\section*{Worked problem: the inertial Marangoni layer on a germanium floating zone}

\subsection*{Statement}

A floating zone is a bridge of melt held by surface tension between two solid rods. Consider a model of a germanium zone of radius $R=8\ \mathrm{mm}$ and length $2L$, with $L=5\ \mathrm{mm}$. The free surface is hottest on the mid-plane. Its temperature falls linearly from there to each of the two solid ends, by $\Delta T=2\ \mathrm{K}$ over the distance $L$.

The liquid is a model melt with the following assumed, round parameters, so all numerical results belong to the model and are not measured properties of germanium:
\begin{itemize}
\item density $\rho=5500\ \mathrm{kg\,m^{-3}}$;
\item dynamic viscosity $\mu=0.0007\ \mathrm{Pa\,s}$;
\item a surface tension $\gamma$ that falls with temperature at the constant rate $\gamma_T=-d\gamma/dT=0.0001\ \mathrm{N\,m^{-1}\,K^{-1}}$.
\end{itemize}

Use these premises.
\begin{enumerate}
\item The flow is steady, laminar, axisymmetric and incompressible, with constant $\rho$ and $\mu$. There is no gravity, rotation or magnetic field.
\item The free surface is a fixed cylinder with the prescribed temperature, and the surrounding gas exerts no shear stress on it.
\item The flow is confined to a surface layer that is thin compared with $R$ and with the distance from the mid-plane.
\item Below the layer the melt is treated as having no axial motion and uniform pressure.
\item The solid ends do not act back on the layer. Values quoted at distance $L$ describe the layer as it arrives at an end.
\end{enumerate}

The tasks are as follows.
\begin{itemize}
\item[(a)] Find the surface stress, and derive and evaluate the scales of velocity and thickness of the layer.
\item[(b)] Solve the boundary-layer equations to obtain the numerical factors that multiply these scales, and check the solution against the momentum balance.
\item[(c)] Find the surface speed, the velocity profile and the volume flow at the end of the zone, and the time that a surface element takes to get there.
\item[(d)] Use the solution to evaluate the terms dropped under premises 3 and 4.
\item[(e)] Find the temperature difference that doubles the surface speed.
\end{itemize}

\subsection*{Solution}

\subsubsection*{(a) Stress, velocity scale and thickness scale}

The two halves of the zone are mirror images, so we treat one of them. Let $x$ be the distance along the surface from the mid-plane towards the cold end, and let $y$ be the depth below the surface, positive into the melt. The velocity components along $x$ and $y$ are $u$ and $v$. The kinematic viscosity is $\nu=\mu/\rho=1.27 \times 10^{-7}\ \mathrm{m^2\,s^{-1}}$.

A surface strip of width $dx$ is pulled by $\gamma(x+dx)$ on one edge and by $\gamma(x)$ on the other. The net force per unit area is $d\gamma/dx=(d\gamma/dT)(dT/dx)$. Both factors are negative, so the force points towards the cold end and has the constant value
\begin{equation}
\tau=\frac{\gamma_T\,\Delta T}{L}
=\frac{(0.0001\ \mathrm{N\,m^{-1}\,K^{-1}})(2\ \mathrm{K})}{0.00500\ \mathrm{m}}
=0.0400\ \mathrm{Pa}.
\label{eq:tau}
\end{equation}

By premise 3 the layer can be treated as planar and obeys Prandtl's boundary-layer equations, in which the pressure is constant across the layer. By premise 4 that pressure is also independent of $x$. Continuity and axial momentum balance then read
\begin{equation}
\frac{\partial u}{\partial x}+\frac{\partial v}{\partial y}=0,
\qquad
u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}
=\nu\frac{\partial^2u}{\partial y^2}.
\label{eq:bl}
\end{equation}
No melt crosses the surface, the viscous stress there balances $\tau$, and the axial motion dies out with depth:
\begin{equation}
v(x,0)=0,\qquad
-\mu\,\frac{\partial u}{\partial y}(x,0)=\tau,\qquad
u(x,\infty)=0.
\label{eq:bc}
\end{equation}
The minus sign appears because the outward normal of the melt points along $-y$.

Suppose that at position $x$ the layer has a speed of order $U$ and a thickness of order $\delta$. Continuity makes $v$ of order $U\delta/x$, so both inertial terms in \eqref{eq:bl} are of order $U^2/x$. The viscous term is of order $\nu U/\delta^2$, and the surface stress is of order $\mu U/\delta$. We define $U$ and $\delta$ by writing the two balances as equalities:
\begin{equation}
\frac{U^2}{x}=\frac{\nu U}{\delta^2},
\qquad
\frac{\mu U}{\delta}=\tau .
\label{eq:balance}
\end{equation}
The second gives $\delta=\mu U/\tau$. Inserting this in the first gives $U^3=\nu\tau^2x/\mu^2$, and therefore
\begin{equation}
U(x)=\left(\frac{\tau^2x}{\rho\mu}\right)^{1/3},
\qquad
\delta(x)=\left(\frac{\mu^2x}{\rho\tau}\right)^{1/3}.
\label{eq:scales}
\end{equation}

We write $U_L$ and $\delta_L$ for the values at $x=L$. With $1\ \mathrm{Pa}=1\ \mathrm{kg\,m^{-1}\,s^{-2}}$,
\begin{equation}
U_L^3=\frac{(0.0400\ \mathrm{Pa})^2\,(0.00500\ \mathrm{m})}{(5500\ \mathrm{kg\,m^{-3}})(0.0007\ \mathrm{Pa\,s})}
=2.08 \times 10^{-6}\ \mathrm{m^3\,s^{-3}},
\end{equation}
\begin{equation}
\delta_L^3=\frac{(0.0007\ \mathrm{Pa\,s})^2\,(0.00500\ \mathrm{m})}{(5500\ \mathrm{kg\,m^{-3}})(0.0400\ \mathrm{Pa})}
=1.11 \times 10^{-11}\ \mathrm{m^3}.
\end{equation}
The cube roots are $U_L=12.8\ \mathrm{mm\,s^{-1}}$ and $\delta_L=0.223\ \mathrm{mm}$.

Define the thermocapillary Reynolds number with the speed $\tau L/\mu$ and the length $L$:
\begin{equation}
\mathrm{Re}=\frac{\rho\tau L^2}{\mu^2}=\frac{\rho\gamma_T\,\Delta T\,L}{\mu^2}=1.12 \times 10^{4}.
\end{equation}
In terms of it, \eqref{eq:scales} becomes
\begin{equation}
\frac{\delta_L}{L}=\mathrm{Re}^{-1/3}=0.0447,
\qquad
\frac{U_LL}{\nu}=\mathrm{Re}^{2/3}=501.
\end{equation}
The premise of a layer that is thin compared with its length is thus the condition $\mathrm{Re}^{1/3}\gg1$.

\subsubsection*{(b) The similarity solution}

Continuity is satisfied by a stream function $\psi$ with $u=\partial\psi/\partial y$ and $v=-\partial\psi/\partial x$. We seek it in the form
\begin{equation}
\psi=U(x)\,\delta(x)\,f(\eta),\qquad \eta=\frac{y}{\delta(x)}.
\end{equation}
Both $U$ and $\delta$ grow as $x^{1/3}$. With primes denoting $d/d\eta$, it follows that
\begin{equation}
u=Uf',\qquad
v=-\frac{U\delta}{3x}\,(2f-\eta f'),\qquad
\frac{\partial u}{\partial x}=\frac{U}{3x}\,(f'-\eta f'').
\label{eq:uv}
\end{equation}
In the sum of the inertial terms the contributions containing $\eta f'f''$ cancel, leaving $(U^2/3x)(f'^2-2ff'')$. The viscous term is $(\nu U/\delta^2)f'''$, which equals $(U^2/x)f'''$ by \eqref{eq:balance}. Equations \eqref{eq:bl} and \eqref{eq:bc} therefore reduce to a problem with no parameters:
\begin{equation}
f'''+\tfrac23ff''-\tfrac13f'^2=0,
\qquad f(0)=0,\quad f''(0)=-1,\quad f'(\infty)=0.
\label{eq:ode}
\end{equation}

We look for a solution in which $f$ tends to a positive constant $c$, so that the layer carries a finite flow. Linearising \eqref{eq:ode} about $c$ gives $f'''+\frac23cf''=0$, whose decaying solution is proportional to $e^{-k\eta}$ with $k=2c/3$. The quadratic terms generate powers of this exponential, so we set
\begin{equation}
f=c\,G(z),\qquad
G(z)=1+\sum_{n=1}^{\infty}a_nz^n,\qquad
z=z_0e^{-k\eta}.
\label{eq:series}
\end{equation}
The surface lies at $z=z_0$ and the interior of the melt at $z\to0$. With $D=z\,d/dz$ we have $d/d\eta=-kD$, and \eqref{eq:ode} becomes
\begin{equation}
D^3G=G\,D^2G-\tfrac12(DG)^2 .
\end{equation}
The terms linear in $z$ balance for any $a_1$. Its magnitude can be absorbed in $z_0$, and flow towards the cold end requires a negative sign, so we take $a_1=-1$. Collecting $z^n$ for $n\ge2$ and symmetrising the sum under $j\to n-j$ gives
\begin{equation}
a_n=\frac{1}{n^2(n-1)}\sum_{j=1}^{n-1}\frac{n^2-3j(n-j)}{2}\,a_ja_{n-j}.
\label{eq:rec}
\end{equation}
The next coefficients are $a_2=1/8$, $a_3=-1/48$ and $a_4=0.00369$.

Convergence follows by induction. The weights $[n^2-3j(n-j)]/2$ are positive because $j(n-j)\le n^2/4$, and they add up to $n(n-1)^2/4$. If $|a_j|\le4^{1-j}$ for all $j<n$, then \eqref{eq:rec} gives
\begin{equation}
|a_n|\le\frac{n-1}{4n}\,4^{2-n}<4^{1-n}.
\label{eq:bound}
\end{equation}
The hypothesis holds for $a_1$, so the series converges for $|z|<4$. For positive $z$ in this range the same bound gives $|dG/dz+1|\le(1-z/4)^{-2}-1$. Hence $G$ decreases monotonically for $0<z<z_*$, where $z_*=4(1-1/\sqrt2)=1.172$.

Two surface conditions remain. The condition $f(0)=0$ requires $G(z_0)=0$. Keeping the terms up to $n=12$ and solving for the root gives $z_0=1.136$. This is below $z_*$, so $f'=-ckz\,dG/dz$ is positive at every depth: the whole layer moves towards the cold end. At the root,
\begin{equation}
S_1=\sum_n na_nz_0^n=-0.8854,\qquad
S_2=\sum_n n^2a_nz_0^n=-0.6914.
\end{equation}
By \eqref{eq:bound}, the omitted part of each of the three sums $G(z_0)$, $S_1$ and $S_2$ is bounded by $\sum_{n\ge13}4n^2(z_0/4)^n=7.8 \times 10^{-5}$.

The stress condition reads $f''(0)=ck^2S_2=\frac32k^3S_2=-1$, which fixes $k$. Writing $b=f'(0)$, we obtain
\begin{equation}
k=\left(-\frac{2}{3S_2}\right)^{1/3}=0.9879,\qquad
c=\tfrac32k=1.482,\qquad
b=-ckS_1=1.296.
\label{eq:constants}
\end{equation}

For the momentum check, use continuity to write the inertial terms of \eqref{eq:bl} as $\partial(u^2)/\partial x+\partial(uv)/\partial y$ and integrate over depth. The product $uv$ vanishes at both limits, and the viscous term integrates to $\tau/\rho$ by \eqref{eq:bc}. The layer starts with no momentum flux at $x=0$, so
\begin{equation}
\rho\int_0^\infty u^2\,dy=\tau x .
\label{eq:momentum}
\end{equation}
The whole force applied to the surface between the mid-plane and $x$ is carried on as momentum flux, which is the sense in which the layer is inertial. Equation \eqref{eq:scales} gives $\rho U^2\delta=\tau x$, so \eqref{eq:momentum} requires $\int_0^\infty f'^2\,d\eta=1$. Numerical integration of the series gives $1.0000$.

\subsubsection*{(c) Speed, profile, volume flow and transit time}

The surface speed is $u_s(x)=bU(x)$. At the end of the zone,
\begin{equation}
u_s(L)=b\left(\frac{\tau^2L}{\rho\mu}\right)^{1/3}
=1.296\times12.76\ \mathrm{mm\,s^{-1}}
=16.5\ \mathrm{mm\,s^{-1}}.
\label{eq:us}
\end{equation}
The profile below it is $u=U_Lf'(y/\delta_L)$, evaluated from \eqref{eq:series}:
\begin{center}
\begin{tabular}{cccc}
\hline
$\eta$ & $y$ (mm) & $f'(\eta)$ & $u$ ($\mathrm{mm\,s^{-1}}$)\\
\hline
$0$ & $0$ & $1.30$ & $16.5$\\
$1$ & $0.223$ & $0.560$ & $7.15$\\
$2$ & $0.447$ & $0.222$ & $2.83$\\
$3$ & $0.670$ & $0.0846$ & $1.08$\\
$4$ & $0.893$ & $0.0318$ & $0.406$\\
\hline
\end{tabular}
\end{center}
The speed falls to one hundredth of its surface value at $\eta=4.91$, that is, at a depth of $1.10\ \mathrm{mm}$.

The velocity profiles at different distances from the mid-plane all leave the surface with the same slope, $-\tau/\mu$, because the stress is uniform. The figure shows $u=Uf'(y/\delta)$ against depth at $x=L/8$, $L/2$ and $L$, for $\Delta T=2\ \mathrm{K}$ and $L=5\ \mathrm{mm}$. With the slope fixed, the layer gains speed only by thickening: from $x=L/8$ to $x=L$ its thickness doubles, and the surface speed rises from $8.27$ to $16.5\ \mathrm{mm\,s^{-1}}$.

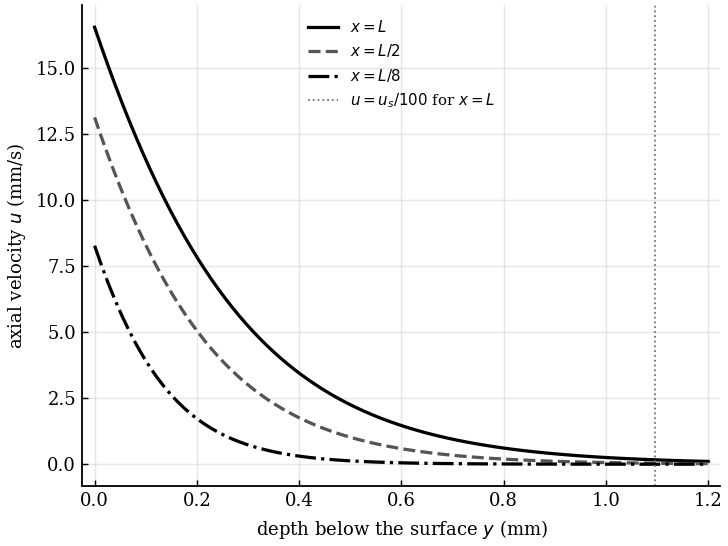

The volume flow per unit length of circumference is the difference of $\psi$ across the layer:
\begin{equation}
q(x)=\int_0^\infty u\,dy=cU\delta,
\qquad
q(L)=4.22\ \mathrm{mm^2\,s^{-1}}.
\label{eq:q}
\end{equation}
A slab moving at the surface speed would carry this flow if its thickness were $q/u_s=(c/b)\delta$, which is $0.255\ \mathrm{mm}$ at $x=L$. The flow arriving at one end around the whole circumference is
\begin{equation}
Q=2\pi R\,q(L)=2\pi\,(8\ \mathrm{mm})(4.22\ \mathrm{mm^2\,s^{-1}})
=212\ \mathrm{mm^3\,s^{-1}}.
\end{equation}
A volume equal to that of the half zone, $\pi R^2L$, passes through the layer in $4.74\ \mathrm{s}$.

Since $q$ grows as $x^{2/3}$, the layer draws in melt from below. Taking $\eta\to\infty$ in \eqref{eq:uv} and using $U\delta/x=\nu/\delta$ gives
\begin{equation}
v(x,\infty)=-\frac{dq}{dx}=-\frac{k\nu}{\delta}.
\end{equation}
The negative sign means motion towards the surface, at a speed of $0.563\ \mathrm{mm\,s^{-1}}$ at $x=L$.

Where the layer is thin compared with $x$ (premise 3), a surface element moves according to $dx/dt=u_s(L)\,(x/L)^{1/3}$. From a starting point $x_0$ in this range, its travel time to the end is
\begin{equation}
\int_{x_0}^L\frac{dx}{u_s(x)}=\frac{3L}{2u_s(L)}\left[1-\left(\frac{x_0}{L}\right)^{2/3}\right].
\end{equation}
For $\delta(x_0)\ll x_0\ll L$ this time is close to
\begin{equation}
t_s=\frac{3L}{2u_s(L)}
=\frac{3\times5\ \mathrm{mm}}{2\times16.5\ \mathrm{mm\,s^{-1}}}
=0.453\ \mathrm{s}.
\end{equation}

\subsubsection*{(d) The dropped terms}

In a cylinder, with radial coordinate $R-y$, the full viscous term of the axial momentum equation is
\begin{equation}
\nu\left(\frac{\partial^2u}{\partial y^2}
+\frac{\partial^2u}{\partial x^2}
-\frac{1}{R-y}\,\frac{\partial u}{\partial y}\right).
\end{equation}
Equation \eqref{eq:bl} keeps the first of these three terms, and we compare the other two with it at the surface. There \eqref{eq:ode} gives $f'''(0)=b^2/3$, so the retained derivative is $b^2U/(3\delta^2)$.

Because $u_s\propto x^{1/3}$, the axial second derivative at the surface is $-2bU/(9x^2)$. Its magnitude relative to the retained term is
\begin{equation}
\epsilon_1=\frac{2}{3b}\left(\frac{\delta}{x}\right)^2
=\frac{2}{3b}\left(\frac{x_v}{x}\right)^{4/3},
\qquad
x_v=\frac{\mu}{\sqrt{\rho\tau}}=0.0472\ \mathrm{mm}.
\end{equation}
The length $x_v$ is the distance at which $\delta=x$, so premise 3 restricts the solution to $x\gg x_v$. At $x=L$ the ratio is $\epsilon_1=0.00103$.

The curvature term at the surface has magnitude $U/(R\delta)$. Its ratio to the retained term is
\begin{equation}
\epsilon_2=\frac{3\delta}{b^2R},
\end{equation}
which grows with $x$ and reaches $0.0498$ at $x=L$.

Premise 4 leaves out the return flow. In a closed zone the flow $2\pi Rq$ must come back through the interior. Spread over the cross-section $\pi R^2$, it has the mean speed $w=2q/R$, and
\begin{equation}
\epsilon_3=\frac{w}{u_s}=\frac{2c\,\delta}{bR}.
\end{equation}
At $x=L$ this gives $w=1.06\ \mathrm{mm\,s^{-1}}$ and $\epsilon_3=0.0638$. All three ratios are below one tenth at the end of the model zone. The first is small when $\mathrm{Re}^{1/3}\gg1$, and the other two are small when $\delta_L\ll R$.

\subsubsection*{(e) Doubling the surface speed}

Inserting \eqref{eq:tau} in \eqref{eq:us} and \eqref{eq:scales} expresses the results through the temperature difference:
\begin{equation}
u_s(L)=b\left(\frac{\gamma_T^2\,\Delta T^2}{\rho\mu L}\right)^{1/3},
\qquad
\delta_L=\left(\frac{\mu^2L^2}{\rho\gamma_T\,\Delta T}\right)^{1/3}.
\end{equation}
At fixed geometry the speed grows as $\Delta T^{2/3}$, the thickness falls as $\Delta T^{-1/3}$, and by \eqref{eq:q} the volume flow grows as $\Delta T^{1/3}$. The speed rises less than in proportion to the stress because $U=\tau\delta/\mu$ and a faster layer is thinner. Doubling the speed requires the temperature difference
\begin{equation}
\Delta T_{\mathrm{new}}=2^{3/2}\times2\ \mathrm{K}=5.66\ \mathrm{K}.
\end{equation}
The surface speed at the end is then $33.1\ \mathrm{mm\,s^{-1}}$. The thickness scale shrinks by the factor $\sqrt2$ to $0.158\ \mathrm{mm}$, and the volume flow rises by the same factor to $300\ \mathrm{mm^3\,s^{-1}}$.